# Series-resistance distortion of measured capacitance

A capacitor $C$ with parallel conductance $G$, reached through a series resistance $R_s$, is read by a meter in parallel mode at angular frequency $\omega$ as

$$C_m=\frac{C}{(1+R_sG)^2+(\omega R_sC)^2}.$$

For $G=0$, the relative error of the reading stays below a tolerance $e$ when $\omega R_sC<\sqrt e$.

## Circuit and conventions

A mercury drop of area $A$ rests on an oxide on an n-type epitaxial silicon layer, which lies on a conducting substrate. The meter drives the drop against an ohmic return contact on the substrate. The smallest circuit that contains charge storage, leakage and series loss has one internal node and three elements:

- $C>0$ is the differential capacitance between the drop and the neutral silicon beneath it.
- $G\ge0$ is the differential conductance in parallel with $C$.
- $R_s>0$ is the resistance between this pair and the return terminal.

The test signal is taken small enough for the response to be linear. All voltages and currents below are deviations from the dc operating point, unless they are called bias. The whole dot carries one voltage, and the circuit has no lead inductance and no stray capacitance.

The meter applies $V(t)=V_0\cos\omega t$, with $\omega=2\pi f$, and waits for the steady state. In parallel mode it reports the conductance $G_m$ and capacitance $C_m$ that, connected in parallel, would draw the observed current $I=G_mV+C_m\,dV/dt$:

$$I(t)=V_0\left(G_m\cos\omega t-\omega C_m\sin\omega t\right). \tag{1}$$

Two dimensionless numbers compare the series resistance with the two branches of the device:

$$g=R_sG,\qquad x=\omega R_sC.$$

## The one-node model in closed form

Let $C$, $G$ and $R_s$ be constants, and let $v(t)$ be the voltage across the capacitor. The current through the resistor divides between the two branches:

$$I=\frac{V-v}{R_s}=C\frac{dv}{dt}+Gv. \tag{2}$$

Multiplying by $R_s$, collecting the terms in $v$ and dividing by $1+g$ gives

$$\tau\frac{dv}{dt}+v=kV,\qquad k=\frac{1}{1+g},\qquad \tau=kR_sC. \tag{3}$$

Here $k$ is the ratio of the voltage divider formed by $R_s$ and $1/G$. The time constant $\tau$ is $C$ times the parallel combination of these two resistances.

### Response to a voltage step

Let $V$ jump from zero to $V_0$ at $t=0$, with $v(0)=0$. Equation (3) gives $v=kV_0[1-\exp(-t/\tau)]$. Since $1-k=kg$, the terminal current is

$$I(t)=kGV_0+\frac{kV_0}{R_s}\exp(-t/\tau). \tag{4}$$

The first term is the steady leakage. The second is a transient, and its time integral is $k\tau V_0/R_s=k^2CV_0$. The transient charge per volt seen at the terminals is therefore $k^2C$.

The two factors of $k$ have separate origins. The capacitor charges to $kV_0$ and so stores $kCV_0$. While it charges, the leakage $Gv$ is below its final value, and the charge missing from that branch is $kG\tau V_0=(1-k)kCV_0$. The terminals register the stored charge minus the missing charge, which is $k^2CV_0$.

### Response to the test signal

For $V=V_0\cos\omega t$, insert $v=a\cos\omega t+b\sin\omega t$ into Eq. (3). The sine terms give $b=\omega\tau a$, and the cosine terms give $a+\omega\tau b=kV_0$. Hence

$$v(t)=kV_0\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}. \tag{5}$$

Now form $I=(V-v)/R_s$ and match its sine and cosine parts to Eq. (1):

$$C_m=\frac{k^2C}{1+\omega^2\tau^2},\qquad G_m=kG+\frac{k}{R_s}\,\frac{\omega^2\tau^2}{1+\omega^2\tau^2}. \tag{6}$$

At low frequency the capacitance reading has a plateau at $k^2C$, the value found from the step. It falls to half of the plateau at $\omega\tau=1$ and decays as $1/\omega^2$ at high frequency. Over the same range the conductance reading rises from $kG$ to $1/R_s$.

## Comparison with the general statement

Replace the pair $C$, $G$ by any linear two-terminal device. With the time factor $\exp(j\omega t)$ and $j^2=-1$, write its admittance as $Y=G+j\omega C$. This defines $G$ and $C$ at each frequency, and both may now depend on frequency. Impedances in series add, so the meter sees

$$Y_m=G_m+j\omega C_m=\frac{Y}{1+R_sY}=\frac{Y+R_s|Y|^2}{|1+R_sY|^2}. \tag{7}$$

The last form follows on multiplying numerator and denominator by the complex conjugate of $1+R_sY$. The term $R_s|Y|^2$ is real and adds nothing to the imaginary part. With $|1+R_sY|^2=(1+g)^2+x^2$, the two readings are

$$C_m=\frac{C}{(1+g)^2+x^2},\qquad G_m=\frac{G(1+g)+\omega^2R_sC^2}{(1+g)^2+x^2}. \tag{8}$$

The fraction of the test voltage that reaches the device is $H=1/(1+R_sY)$, so the general statement is $C_m=|H|^2C$. The capacitance is scaled by the square of the amplitude ratio.

In the one-node model, Eq. (5) gives an amplitude ratio $k/\sqrt{1+\omega^2\tau^2}$, and Eq. (6) is $C$ times its square. Because $\omega\tau=kx$,

$$\frac{k^2}{1+\omega^2\tau^2}=\frac{1}{(1+g)^2+x^2},$$

and Eqs. (6) and (8) coincide. The one-node model thus reproduces the general formula with no approximation. Its plateau and its single time constant rest on the added premise that $C$ and $G$ are independent of frequency. Equation (8) holds frequency by frequency without that premise.

## The error limit

For $G\ge0$ the denominator in Eq. (8) exceeds 1, so the meter reads low. Define the relative error as

$$\delta=1-\frac{C_m}{C}=1-\frac{1}{(1+g)^2+x^2}. \tag{9}$$

For a tolerance $0<e<1$, the requirement $\delta<e$ is equivalent to

$$x^2<\frac{1}{1-e}-(1+g)^2. \tag{10}$$

**Without leakage.** For $g=0$ this becomes

$$\omega R_sC<\sqrt{\frac{e}{1-e}}=\sqrt e\left(1+\frac e2+\dots\right). \tag{11}$$

The rule $\omega R_sC<\sqrt e$ is slightly stricter for small $e$ and is therefore sufficient. The square root arises because $R_sY=jx$ is in quadrature with the 1 in $1+R_sY$, so that the error $x^2/(1+x^2)$ starts at second order in $x$.

**With leakage.** The right side of Eq. (10) must be positive for any frequency to qualify. This requires

$$R_sG<\frac{1}{\sqrt{1-e}}-1=\frac e2+\dots \tag{12}$$

To lowest order in $g$ and $x^2$, Eq. (9) is $\delta\approx2g+x^2$. The leakage enters at first order, and its share does not fall when the frequency is lowered. The condition for dropping $G$ from the error budget is therefore $2R_sG\ll e$.

## Numbers for a mercury dot on an epitaxial wafer

Take a dot of diameter 0.8 mm, an oxide of thickness $t_{ox}=$ 3 nm and an epitaxial layer of thickness $t_{epi}=$ 10 µm. The following parameters are assumed, and the numerical results belong to this model wafer:

- The oxide has a relative permittivity of 3.9; $\varepsilon_{ox}$ is this number times $\varepsilon_0$.
- The layer has a uniform donor density $N=$ 10¹⁵ cm⁻³, fully ionised, and an electron mobility $\mu=$ 1200 cm²/(V s).
- The substrate, return contact and leads together contribute $R_0=$ 25 Ω, independent of dot size.
- The oxide is either insulating, with $G=0$, or leaky, with $G=$ 1 mS.

The capacitor is biased into accumulation. The model treats the accumulated electrons as a sheet at the interface and the mercury as an ideal conductor in direct contact with the oxide, so that $C=C_{ox}$. Current crosses the layer straight down through the area $A$. With $q$ the elementary charge,

$$C_{ox}=\frac{\varepsilon_{ox}A}{t_{ox}},\qquad R_s=\frac{t_{epi}}{q\mu NA}+R_0. \tag{13}$$

The area is 0.503 mm², and $C_{ox}=$ 5.786 nF. The layer contributes 1.03 Ω to a total $R_s=$ 26.03 Ω. The product $R_sC_{ox}$ is 151 ns, and the leaky oxide has $g=$ 0.0260. Equations (8) and (9) give the following readings.

| $f$ (kHz) | $x$ | $C_m$, insulating (nF) | $\delta$, insulating (%) | $C_m$, leaky (nF) | $\delta$, leaky (%) |
|---|---|---|---|---|---|
| 10 | 0.00946 | 5.785 | 0.00896 | 5.495 | 5.02 |
| 100 | 0.0946 | 5.734 | 0.888 | 5.450 | 5.81 |
| 300 | 0.284 | 5.354 | 7.46 | 5.105 | 11.8 |
| 1000 | 0.946 | 3.052 | 47.3 | 2.969 | 48.7 |

For the leaky oxide at 1000 kHz, the one-node model has $k=$ 0.9746 and $\omega\tau=$ 0.9224. Extracting the sine component of its current by numerical integration over one period gives $C_m=$ 2.9693 nF. The complex division in Eq. (7) gives 2.9693 nF.

Set the tolerance to $e=$ 0.01. For the insulating oxide, Eq. (11) limits the frequency to 106.2 kHz, and the square-root rule gives 105.7 kHz. The first two rows of the table meet the tolerance, and the last two fail it.

For the leaky oxide, Eq. (12) requires $G$ below 0.194 mS. The assumed conductance exceeds this, so no frequency meets the tolerance. The error on the low-frequency plateau is $1-k^2=$ 5.01 %.

### Choice of dot size

Multiplying the two parts of Eq. (13) gives

$$R_sC_{ox}=\frac{\varepsilon_{ox}}{t_{ox}}\left(\frac{t_{epi}}{q\mu N}+R_0A\right). \tag{14}$$

The layer's term is independent of area, because its resistance falls by the same factor by which the capacitance rises. The term in $R_0$ shrinks with the dot. Reducing the diameter to 0.4 mm raises the frequency limit of the insulating oxide to 380 kHz. Both terms scale as $1/t_{ox}$, so at fixed dot size the frequency limit is proportional to oxide thickness.

The error of the insulating oxide follows $x^2$ at low frequency and crosses the tolerance at 106.2 kHz, or at 380 kHz for the smaller dot, whereas that of the leaky oxide never falls below its plateau of 5.01 %. The figure shows Eq. (9) against frequency at $t_{ox}=$ 3 nm, for the 0.8 mm dot with $G=0$ and $G=$ 1 mS and for the 0.4 mm dot with $G=0$. At high frequency $x^2$ outweighs the leakage term, and the two curves for the larger dot merge.

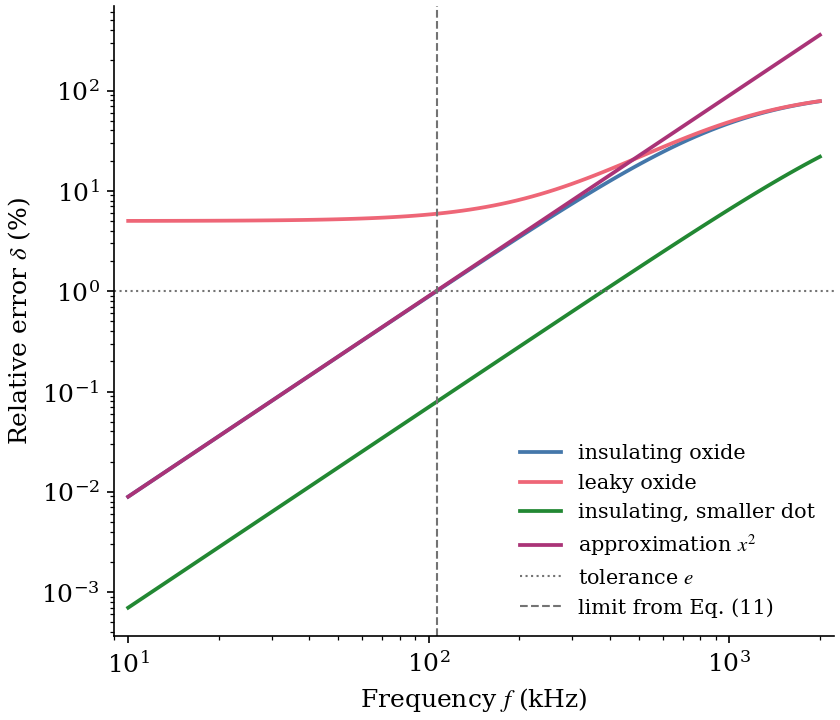

## Consequences for extracted parameters

### Oxide thickness

Converting the accumulation reading to a thickness by $t_m=\varepsilon_{ox}A/C_m$ gives

$$t_m=t_{ox}\left[(1+g)^2+x^2\right]. \tag{15}$$

The oxide appears too thick. With the original dot at 1000 kHz, the insulating 3 nm oxide is reported as 5.69 nm.

The resistance also changes how the reading responds to a real change in capacitance. Differentiating Eq. (8) at fixed $\omega$, $R_s$ and $G$ gives

$$\frac{\partial\ln C_m}{\partial\ln C}=\frac{(1+g)^2-x^2}{(1+g)^2+x^2}. \tag{16}$$

For the same measurement this sensitivity is 0.055. A small relative variation of thickness across the wafer appears in the map of $t_m$ multiplied by that factor.

The sensitivity vanishes at $x=1+g$ and is negative beyond it. The reading therefore has a maximum as a function of $C$, equal to $1/[2\omega R_s(1+g)]$. For the insulating oxide at 1000 kHz, this ceiling is 3.057 nF. If a bias sweep carries $C$ through $x=1+g$ at constant $R_s$ and $G$, the displayed curve has a peak even though $C$ rises monotonically.

Each reading below the ceiling belongs to two capacitances, $C$ and $C(1+g)^2/x^2$, as substitution in Eq. (8) shows. In the example, an insulating oxide of 2.69 nm gives the same $C_m$ as the one of 3 nm.

### Doping of the epitaxial layer

Now bias the insulating oxide into depletion. Assume a fully depleted region of width $W<t_{epi}$ with an abrupt edge, no inversion charge and no interface traps, and hold $R_s$ at its value from Eq. (13). Let $\varepsilon_s$ be the permittivity of silicon and $U$ the magnitude of the bias measured from flat band. The drops across the silicon and the oxide add to

$$U=\frac{qNW^2}{2\varepsilon_s}+\frac{qNWt_{ox}}{\varepsilon_{ox}}.$$

The depletion charge has magnitude $qNAW$. Its derivative with respect to $U$ is $C$, which gives $1/C=1/C_{ox}+W/(\varepsilon_sA)$. Squaring and using the expression for $U$ yields

$$\frac{1}{C^2}=\frac{1}{C_{ox}^2}+\frac{2U}{qN\varepsilon_sA^2}. \tag{17}$$

The doping is thus inversely proportional to the slope of $1/C^2$ against $U$. For $G=0$, Eq. (8) reads $1/C_m=1/C+\omega^2R_s^2C$, and its square is

$$\frac{1}{C_m^2}=\frac{1}{C^2}+2\omega^2R_s^2+\omega^4R_s^4C^2. \tag{18}$$

The middle term is independent of bias and drops out of the slope. Differentiating with respect to $1/C^2$ gives the factor $1-x^4$, so the apparent doping for $x<1$ is

$$N_m=\frac{N}{1-x^4}. \tag{19}$$

The capacitance error is of second order in $x$, and the doping error is of fourth order.

Take the relative permittivity of silicon as 11.7 (compiled value at 300 K, Ioffe Institute). At $W=$ 0.5 µm the capacitance is 102 pF, and at 1000 kHz this gives $x=$ 0.0167. The relative error is 2.8 × 10⁻⁴ in capacitance and 7.8 × 10⁻⁸ in doping. The same sweep that fails the tolerance in accumulation meets it at this depletion width. At constant $R_s$ and $G$, the error in Eq. (9) grows with $C$, so the frequency limit of a sweep is set by its largest capacitance.

## Recovering the capacitance

### A bound from one measurement

The measured impedance is

$$Z_m=\frac{1}{Y_m}=R_s+\frac{G-j\omega C}{G^2+\omega^2C^2}. \tag{20}$$

Its imaginary part does not contain $R_s$. Define the series-mode capacitance $C_{ser}=-1/(\omega\,\mathrm{Im}\,Z_m)$ and the dissipation factor $D_m=G_m/(\omega C_m)$. Evaluating $\mathrm{Im}\,Z_m$ once from the readings and once from Eq. (20) gives

$$C_{ser}=C_m\left(1+D_m^2\right)=C+\frac{G^2}{\omega^2C}. \tag{21}$$

For $G=0$ the series-mode value equals $C$, and $R_s=\mathrm{Re}\,Z_m$. With leakage the series-mode value is too high, while the parallel-mode value is too low. The two bracket the capacitance:

$$C_m<C\le C_m\left(1+D_m^2\right). \tag{22}$$

It follows that $\delta\le D_m^2/(1+D_m^2)$. A displayed dissipation factor below $\sqrt e$ therefore guarantees $\delta<e$, without knowledge of $R_s$ or $G$.

### Three elements from two frequencies

One frequency supplies two real numbers, and the circuit has three unknowns. If the elements are independent of frequency, Eq. (21) makes $\omega^2C_{ser}$ a straight line in $\omega^2$, with slope $C$ and intercept $G^2/C$. Readings at $\omega_1$ and $\omega_2$ then give

$$C=\frac{\omega_2^2C_{ser,2}-\omega_1^2C_{ser,1}}{\omega_2^2-\omega_1^2},\qquad G=\omega_1\sqrt{C\left(C_{ser,1}-C\right)}. \tag{23}$$

The real part of Eq. (20) at either frequency supplies $R_s$. For the leaky model oxide in accumulation, the calculated readings are:

| $f$ (kHz) | $C_m$ (nF) | $G_m$ (mS) | $D_m$ | $C_{ser}$ (nF) |
|---|---|---|---|---|
| 100 | 5.450 | 1.290 | 0.3769 | 6.224 |
| 1000 | 2.969 | 18.18 | 0.9747 | 5.790 |

From the unrounded readings, Eqs. (23) and (20) return $C=$ 5.786 nF, $G=$ 1 mS and $R_s=$ 26.03 Ω, the values put into the model.

### Correcting the whole sweep

Once $R_s$ is known, and provided it is independent of bias, it can be subtracted at every point. Solving Eq. (7) for the device admittance gives $Y=Y_m/(1-R_sY_m)$, which is the same relation with the sign of $R_s$ reversed. Its imaginary part gives

$$C=\frac{C_m}{(1-R_sG_m)^2+(\omega R_sC_m)^2}. \tag{24}$$

Like Eq. (8), this correction holds for any linear device in the steady state that is reached through a single lumped, real resistance, with no admittance bypassing that resistance.